# Shooting at a point charge

A point charge $Z$ sits in silicon, modelled as a uniform gas of valence electrons. The gas responds by Thomas–Fermi theory, but only within a radius $R$, where the model requires its excess density $\delta n$ to vanish. Outside, the charge is reduced by the dielectric constant $\varepsilon_0=12$.

To find $R$, follow

$$u(r)=\frac{r\,(A-V)}{Z},\qquad u''=\frac{4\pi r}{Z}\,\delta n ,$$

where $V$ is an electron's potential energy and $A$ its value at the edge (Hartree atomic units). Choose a trial $R$, start there with $u=0$ and $u'=-1/(\varepsilon_0R)$, and integrate inward. The bare charge demands $u(0)=1$; if the curve lands elsewhere, change $R$ and shoot again.

The "full" runs use the complete Thomas–Fermi density. The "linear" run keeps only the first-order response, $\delta n\propto A-V$. Both kinds in panel (a) have $Z=1$. Panel (b) shows what percentage of the full excess density the first-order formula misses when both are evaluated at the linear potential.

## Questions

1. From the two full runs, estimate how strongly the landing height depends on $R$. How closely must $R$ be set to land within 0.02 of the target?
2. The run with the smaller $R$ starts with the steeper slope. Extend each starting tangent to $r=0$. What does this show about how $R$ controls the landing?
3. To save work, a program uses the linear density wherever it misses less than 10%, and the full density further in. Where should it switch for $Z=1$ and for $Z=0.1$? Explain the ratio of the two radii, using the fact that well inside the edge the linear potential gives $A-V\approx Ze^{-qr}/r$, with $q=1.107$ bohr⁻¹.
4. Explain why the two runs from the same edge in (a) separate where they do, and in that order.

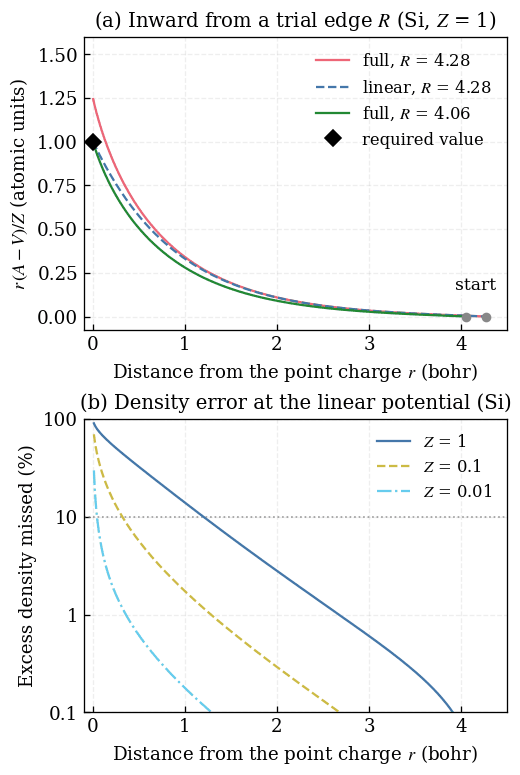

## Solution

**1. Sensitivity to the edge.** On the left axis of (a), the salmon curve lands near 1.25 and the green one at the diamond. Their edges differ by $4.28-4.06=0.22$ bohr, so

$$\frac{\Delta u(0)}{\Delta R}\approx\frac{0.25}{0.22}\approx1.1\ \text{bohr}^{-1}.$$

Landing within 0.02 therefore requires $R$ to within $0.02/1.1\approx0.02$ bohr. The linear run also hits the diamond, but from the outer edge. Linearizing thus shifts the answer by about ten times this tolerance.

**2. What the edge controls.** A tangent with slope $-1/(\varepsilon_0R)$, followed inward over the distance $R$, rises by

$$R\cdot\frac{1}{\varepsilon_0R}=\frac1{12}\approx0.08 .$$

The radius cancels: without electronic response, every trial would land at the same height, far below the diamond. All the rest of the climb comes from upward bending, caused by the excess electrons. Moving the edge outward gives the bending a longer path on which to act. That outweighs the gentler start, so the salmon curve lands above the green one. An overshoot therefore calls for a smaller $R$.

**3. Where to switch.** The dotted line in (b) meets the $Z=1$ curve near 1.2 bohr and the $Z=0.1$ curve near 0.3 bohr. A tenfold weaker charge shrinks the region needing the full density by only about four.

The error depends on the size of $A-V$ compared with the gas's fixed kinetic-energy scale. Equal error therefore means equal $Ze^{-qr}/r$, or

$$r\,e^{qr}\propto Z .$$

The readings give $1.2\,e^{1.33}\approx4.5$ and $0.3\,e^{0.33}\approx0.42$. Their ratio is about 11, which agrees with ten within the reading accuracy. Because the exponential changes along with $r$, the radius itself need not shrink tenfold.

**4. Why the runs separate.** Go to the $Z=1$ switching radius in (a) and compare the salmon and dashed blue curves. They are still almost together, although the local density error has reached 10%. The density fixes the *curvature* of $u$, so its error must be integrated twice before it appears as a difference in height. Along most of the inward path that error was much smaller.

Closer in, the solid blue curve in (b) climbs steeply. The first-order formula misses electrons, so the linear run bends too little and the full run rises above it. The mismatch at the diamond is thus produced mainly in the last bohr or so of the integration, yet the program corrects it by moving the start, at the other end of the path.